# Choosing a time step near a node

In diffusion Monte Carlo, random walkers drift away from nodes, where the trial wavefunction $\psi$ vanishes. Near a flat node $\psi\propto s$, the distance from it, so the drift velocity is $\psi'/\psi=1/s$ (atomic units, unit mass). For this one-dimensional model, two approximate steps of duration $\tau$ are compared with the exact mean.

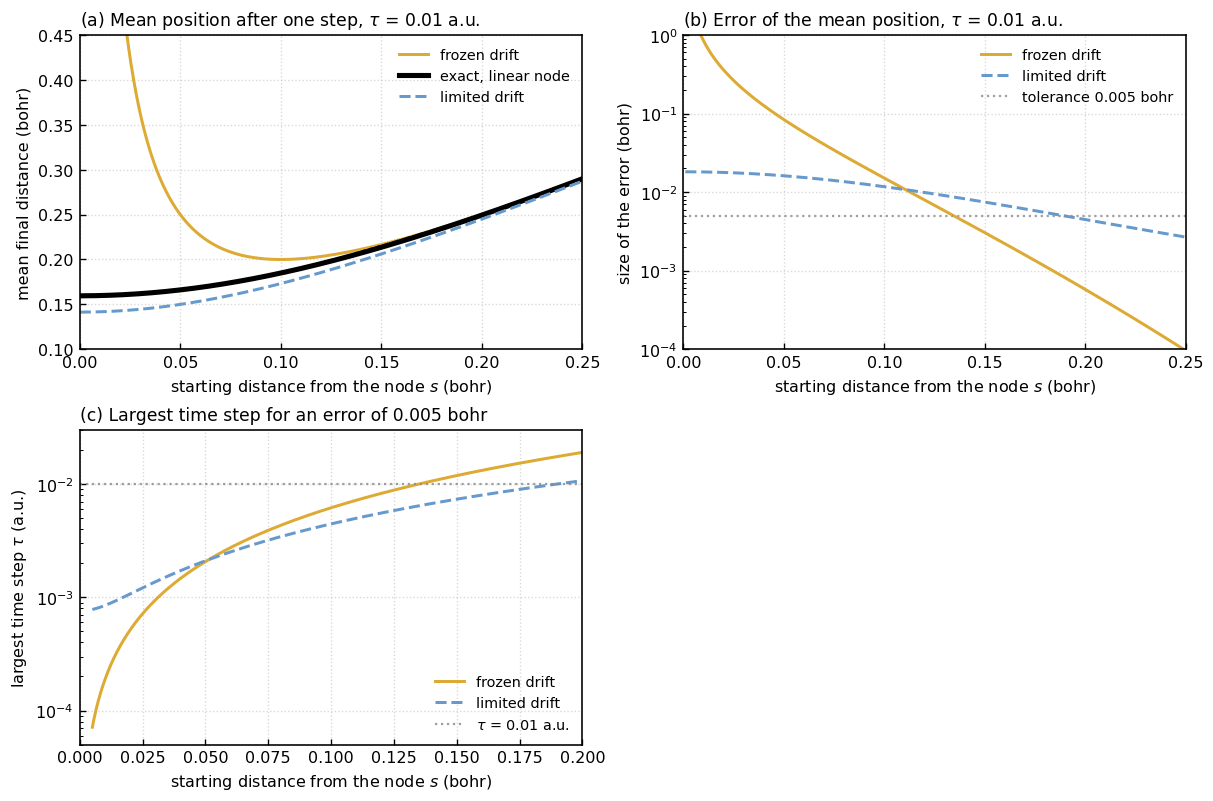

## Why the curves part

Frozen drift keeps its initial velocity, so its displacement $\tau/s$ diverges at the node: the yellow rise in (a). Limited drift weakens as the walker recedes, giving a finite $\sqrt{s^2+2\tau}$. But it ignores diffusion. Random spread raises the average of $1/s$ above the inverse of the average distance, so the black curve lies above the dashed one.

## Which step to choose

Suppose the mean position must be right within 0.005 bohr for every start. Limited drift is worst at the node, where $\sqrt\tau$ is the only length and sets the error. In (b) the dashed curve starts near 0.018 bohr. Cutting that 3.6-fold needs $\tau$ about 13 times smaller: choose $7\times10^{-4}$ a.u.

In (c), the yellow curve plunges towards the node, leaving frozen drift no universal step. For starts only to the right of the crossing there, frozen drift allows the longer step.